# How the tightest step spacing shrinks as a bunch grows

**Student:** A bunch of $N$ steps is a row of steps that repel each other. Why should the spacing at its centre depend on $N$?

**Lecturer:** Each added step forces the bunch to hold up a larger drop in step chemical potential, and closer spacing supplies it. For attachment-limited growth with an inverse barrier and inverse-square repulsion, the large-$N$ result is

$$l_{\min}=\left(\frac{8S}{J N^2}\right)^{1/3}\propto N^{-2/3},\qquad w\propto N^{1/3}.$$

Here $w$ is the bunch width, $J$ the stationary current and $S$ a repulsion strength. I will define both, then derive the result twice.

## The balance on one terrace

**Student:** Start with the conventions. Signs decide whether this bunches at all.

**Lecturer:** The system is a model vicinal (001) surface of a III–V semiconductor. It descends towards $+x$, so growth moves steps towards $+x$. Terrace $i$ lies between steps $i$ and $i+1$ and has width $l_i=x_{i+1}-x_i$. A flux $F$ of atoms arrives per area and time. There is no desorption and no island nucleation.

Terrace diffusion is fast, so the adatom concentration $c_i$ is uniform on each terrace. A step takes adatoms from its lower terrace with coefficient $k_+$ and from its upper terrace with $k_-$. With $e_i$ the equilibrium concentration at step $i$, a quasi-steady terrace obeys

$$F l_i=k_+(c_i-e_i)+k_-(c_i-e_{i+1}).$$

Let $\Omega$ be the area per atom in a layer, $R=\Omega F$ the growth rate in layers per time, $p_\pm=k_\pm/(k_++k_-)$ and $K=k_+k_-/(k_++k_-)$. Solving for $c_i$ gives the supply from terrace $i$ to step $i$:

$$\Omega k_+(c_i-e_i)=p_+Rl_i+\Omega K(e_{i+1}-e_i).$$

For $|\mu_i|\ll k_BT$, write $e_i=c_0(1+\mu_i/k_BT)$ and $\Gamma=\Omega Kc_0/(k_BT)$. The last term is then $\Gamma(\mu_{i+1}-\mu_i)$.

**Student:** That is a supply to a step. Where is the current?

**Lecturer:** Count current positive towards $+x$, which is downhill. At the left end of the terrace it is minus the supply above, and deposition raises it by $R$ per unit length. Its mean over the terrace is

$$j_i=B\,l_i-\Gamma(\mu_{i+1}-\mu_i),\qquad B=\frac{bR}{2},\qquad b=p_--p_+.$$

An inverse barrier means $k_->k_+$, so $b>0$ and the deposition part of the current runs downhill.

**Student:** And the repulsion?

**Lecturer:** Neighbouring steps have energy $G/l^2$ per unit step length, with $G>0$. Adding atoms to step $i$ advances it, so

$$\mu_i=\Omega\frac{\partial}{\partial x_i}\left(\frac{G}{l_i^2}+\frac{G}{l_{i-1}^2}\right)=2\Omega G(\phi_i-\phi_{i-1}),\qquad \phi_i=\frac1{l_i^3}.$$

With $S=2\Omega G\Gamma$ and a common mean current $j_i=J$ on every terrace, the balance becomes

$$S(\phi_{i+1}-2\phi_i+\phi_{i-1})=B\,l_i-J. \tag{1}$$

**Student:** Why call a common current stationary? The steps are moving.

**Lecturer:** The steps move, while the coarse-grained profile keeps its shape. With height $h$ counted in steps, conservation reads $h_t=R-j_x$. A constant $j$ gives $h_t=R$ everywhere, so the surface rises without changing form and steps pass through the bunch.

**Student:** You could still choose a different $J$ for each $N$. Then your exponents would mean nothing.

**Lecturer:** So $J$ needs a closure. Take a periodic array in which each period holds a bunch of $N$ steps and one wide outer terrace. The mean spacing $l_0$ is set by the miscut, so the period is $Nl_0$. Extend $j_i=J$ to the outer terrace and sum over the $N$ terraces of one period. The differences of $\mu$ cancel around the period:

$$NJ=B\sum_i l_i=BNl_0\quad\Rightarrow\quad J=Bl_0. \tag{2}$$

The outer terrace contributes $Nl_0-w$ to the sum of widths. Since $w\propto N^{1/3}$ will follow, its share of the sum tends to one. In this sense the outer terraces fix the current, at a value independent of $N$.

## First derivation: a first integral in space

**Student:** Now the continuum version.

**Lecturer:** Let $m(x)=1/l$ be the step density. When $l$ changes little from one terrace to the next, a difference per step becomes $(1/m)\,d/dx$. To leading gradient order, (1) gives

$$\frac{S}{m}\frac{d}{dx}\left[\frac1m\frac{d(m^3)}{dx}\right]=\frac Bm-J.$$

Because $(m^3)_x/m=\tfrac32(m^2)_x$, multiplication by $m$ yields

$$A(m^2)_{xx}=B-Jm,\qquad A=\tfrac32S. \tag{3}$$

**Student:** Why not balance the left side against $B$? I would get $m\propto w$ and $w\propto N^{1/2}$.

**Lecturer:** That balance makes $m^2$ convex, while the centre of a bunch is a maximum of $m^2$. At the maximum density $M=1/l_{\min}$ the left side of (3) cannot be positive, so $JM\ge B$. I will keep both terms and let the integral decide.

Put $u=m^2$, multiply (3) by $u_x$ and integrate, with $u_x=0$ at the maximum:

$$\frac A2u_x^2=\frac{2J}{3}(M^3-m^3)-B(M^2-m^2).$$

The edges lie where the density has fallen to $m=0$, which stands for the wide outer terrace. Set $m=Mt$ and $\varepsilon=B/(JM)$. By (2), $\varepsilon=l_{\min}/l_0$. Then

$$u_x^2=\frac{4JM^3}{3A}D,\qquad D(t,\varepsilon)=1-t^3-\tfrac32\varepsilon(1-t^2).$$

The profile is symmetric about its maximum, and $dx=2m\,dm/|u_x|$ on each half. Therefore

$$N=\int m\,dx=2\sqrt{\frac{3AM^3}{J}}\int_0^1\frac{t^2\,dt}{\sqrt D},\qquad w=2\sqrt{\frac{3AM}{J}}\int_0^1\frac{t\,dt}{\sqrt D}. \tag{4}$$

**Student:** The integrals contain $\varepsilon$, and $\varepsilon$ contains $M$. You have not shown a power law yet.

**Lecturer:** Reaching $m=0$ requires $u_x^2\ge0$ there, so $\varepsilon\le2/3$. On that range $D$ decreases as $\varepsilon$ grows. The first integral in (4) therefore lies between its values at the two ends:

$$\int_0^1\frac{t^2\,dt}{\sqrt{1-t^3}}=\frac23,\qquad \int_0^1\frac{t\,dt}{\sqrt{1-t}}=\frac43.$$

It is bounded, so $N\to\infty$ at fixed $J$ forces $M\to\infty$, and hence $\varepsilon\to0$. Moreover $1-t^2\le1-t^3$ gives $D\ge(1-\tfrac32\varepsilon)(1-t^3)$. For $\varepsilon<2/3$ this brackets the size:

$$\frac43\sqrt{\frac{3AM^3}{J}}\le N\le\frac{1}{\sqrt{1-\frac32\varepsilon}}\;\frac43\sqrt{\frac{3AM^3}{J}}.$$

Both bounds meet as $\varepsilon\to0$. Squaring and using $M=1/l_{\min}$,

$$l_{\min}\simeq\left(\frac{16A}{3JN^2}\right)^{1/3}=\left(\frac{8S}{JN^2}\right)^{1/3}.$$

**Student:** And the width?

**Lecturer:** The same lower bound on $D$ lets the second integral in (4) tend to its value at $\varepsilon=0$. With $s=t^3$ that value is $\tfrac13\mathrm B(\tfrac23,\tfrac12)$, where $\mathrm B$ with two arguments is Euler's beta function. Inserting $M$ gives

$$w\simeq\left(\frac{SN}{J}\right)^{1/3}\mathrm B\!\left(\tfrac23,\tfrac12\right)\propto N^{1/3}.$$

**Student:** I would have made the edge smooth, with $m^2$ and its derivative both zero there.

**Lecturer:** That is the case $\varepsilon=2/3$. It sets $M=3B/(2J)=3/(2l_0)$, and (4) then gives a single value of $N$. At fixed $J$ it describes one bunch size, so it cannot describe a family of growing bunches. The larger bunches have a nonzero $(m^2)_x$ at their edges, which is the repulsion on an edge step that has close neighbours on one side.

## Second derivation: a parabola in the step index

**Student:** I distrust a continuum whose edge density is zero. Can you do it step by step?

**Lecturer:** Yes, and without gradients in space. Number the steps of the bunch $1,\dots,N$. Its inner terraces are $i=1,\dots,N-1$, and terraces $0$ and $N$ are the wide outer ones. Repulsion across these is dropped, so $\phi_0=\phi_N=0$.

First omit $Bl_i$ in (1). What remains is a constant second difference:

$$\psi_{i+1}-2\psi_i+\psi_{i-1}=-\frac JS,\qquad \psi_0=\psi_N=0.$$

The second difference of $i(N-i)$ is $-2$, so the solution is

$$\psi_i=\frac{J}{2S}\,i(N-i). \tag{5}$$

The inverse cube of the terrace width is a parabola in the step index. For even $N$ its top is at $i=N/2$, where $\psi=JN^2/(8S)$. Since $l=\psi^{-1/3}$, the spacing there is again $(8S/(JN^2))^{1/3}$.

**Student:** You threw away $Bl_i$ to get that. Near the edge the terraces are wider, so the omission is worst there.

**Lecturer:** Then bound it. Let $\eta l_0$ be the largest width among the inner terraces, and define a dense bunch by $\eta\le1/2$. With $J=Bl_0$, the full right side of (1) lies between $-J$ and $-(1-\eta)J$.

Consider the sequence $\phi_i-(1-\eta)\psi_i$. It vanishes at both ends and its second difference is nowhere positive. A concave sequence with zero ends is nonnegative between them. The same argument applies to $\psi_i-\phi_i$, so

$$(1-\eta)\psi_i\le\phi_i\le\psi_i. \tag{6}$$

**Student:** That helps if $\eta$ is small. You have assumed at most one half.

**Lecturer:** The bound feeds back on $\eta$. On the inner terraces $\psi_i$ is smallest at $i=1$ and $i=N-1$, with value $J(N-1)/(2S)$. Hence no inner terrace is wider than $[(1-\eta)J(N-1)/(2S)]^{-1/3}$, and

$$\eta(1-\eta)^{1/3}\le\frac1{l_0}\left[\frac{2S}{J(N-1)}\right]^{1/3}.$$

With $\eta\le1/2$ this forces $\eta\to0$ at least as fast as $N^{-1/3}$. Then (6) squeezes $\phi_i$ onto the parabola. For even $N$,

$$\left(\frac{8S}{JN^2}\right)^{1/3}\le l_{\min}\le(1-\eta)^{-1/3}\left(\frac{8S}{JN^2}\right)^{1/3}.$$

For odd $N$ the top of the parabola has $N^2-1$ in place of $N^2$, which leaves the large-$N$ law unchanged.

**Student:** Does the width agree as well, including the prefactor?

**Lecturer:** Add the inner terraces and turn the sum into an integral over $y=i/N$ at large $N$:

$$w\simeq\left(\frac{2S}{J}\right)^{1/3}\sum_{i=1}^{N-1}[i(N-i)]^{-1/3}\simeq\left(\frac{2SN}{J}\right)^{1/3}\mathrm B\!\left(\tfrac23,\tfrac23\right).$$

The duplication formula of the gamma function gives $2^{1/3}\mathrm B(\tfrac23,\tfrac23)=\mathrm B(\tfrac23,\tfrac12)$. The two widths coincide.

## Numbers for a model surface

**Student:** Put numbers in, so that I can see what doubling $N$ does.

**Lecturer:** Let the growth rate be $R=$ 1 layer per second and the mean spacing $l_0=$ 20 nm. I assume an attachment asymmetry $b=$ 0.2 and a repulsion strength $S=$ 1000 nm$^4$/s. Equation (2) gives $J=$ 2 nm/s. The leading formulas then yield:

| $N$ | $l_{\min}$ (nm) | $w$ (nm) |
|---|---|---|
| 40 | 1.36 | 70.2 |
| 80 | 0.855 | 88.5 |

Doubling $N$ multiplies the minimum spacing by $2^{-2/3}=$ 0.630 and the width by $2^{1/3}=$ 1.26. These values belong to the model with its assumed parameters.

**Student:** They use the leading formula. What does the neglected $B$ term do at the smaller size?

**Lecturer:** Keep the spacing from the first row and evaluate the full integral for $N$ in (4). It gives $N=$ 41.6 instead of 40. The bracket from the first derivation allows values up to 42.2.

The full integral for $N$ in (4) is compared with the leading formula over a range of $l_{\min}$, with $J=$ 2 nm/s, $S=$ 1000 nm$^4$/s and $l_0=$ 20 nm held fixed. The curves draw together at tight spacing, where the bunches are large. Towards wider spacing they separate, and the full integral gives more steps for the same $l_{\min}$.

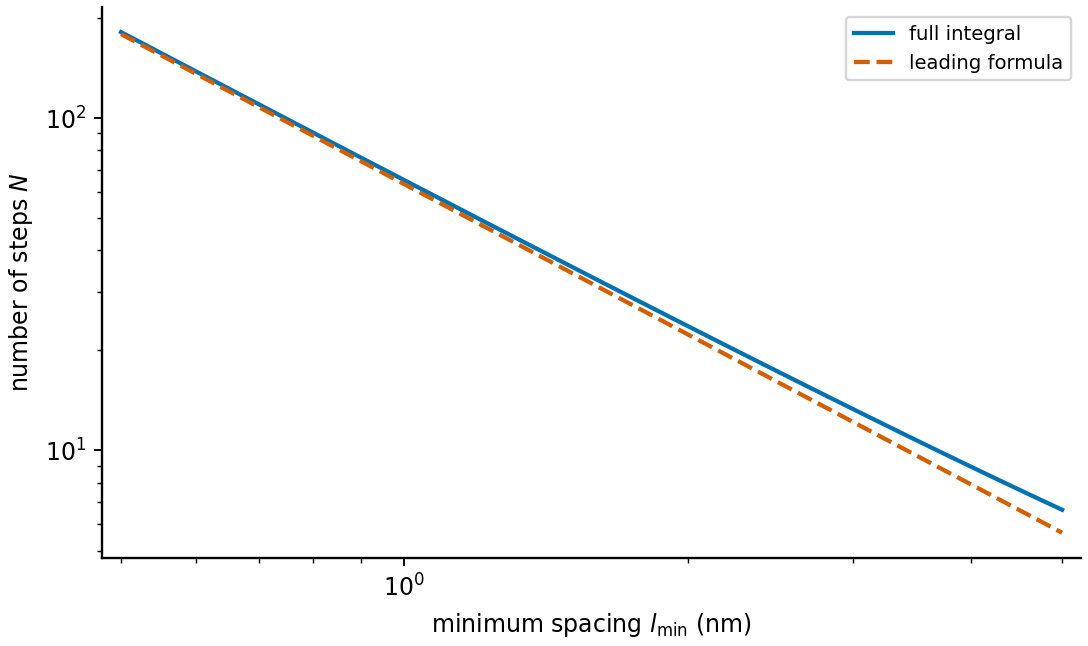

## What each route assumes

**Student:** Which premises do the two routes share?

**Lecturer:** They share the terrace balance:

- Attachment limits the kinetics, terraces are quasi-steady, and every deposited atom joins a step.
- Steps are straight and repel their nearest neighbours with energy $G/l^2$.
- The mean current is the same on every terrace, including the outer one. This closure gives $J=Bl_0$. The exponents need $J$ to be independent of $N$, and the prefactor needs its value.
- The chemical potentials stay small compared with $k_BT$. By (5), an edge step has $|\mu|\simeq J(N-1)/(2\Gamma)$, so the linear model requires $J(N-1)\ll2\Gamma k_BT$. The large-$N$ limit is a limit within that linear model.

**Student:** And separately?

**Lecturer:** The first route assumes a smooth density $m(x)$, keeps the leading gradient order of (1), and places the edges at $m=0$. It keeps $B$ throughout and proves that its effect on the scaling vanishes as $N$ grows.

The second route keeps the steps discrete and needs no smooth density for $l_{\min}$. It assumes $\phi=0$ on the outer terraces and a dense bunch with $\eta\le1/2$. It replaces a sum by an integral for the width alone.

**Student:** So the continuum edge I distrusted does not produce the exponent.

**Lecturer:** Right. Under the shared balance, the discrete parabola gives the same $N^{-2/3}$ and the same prefactor without that edge.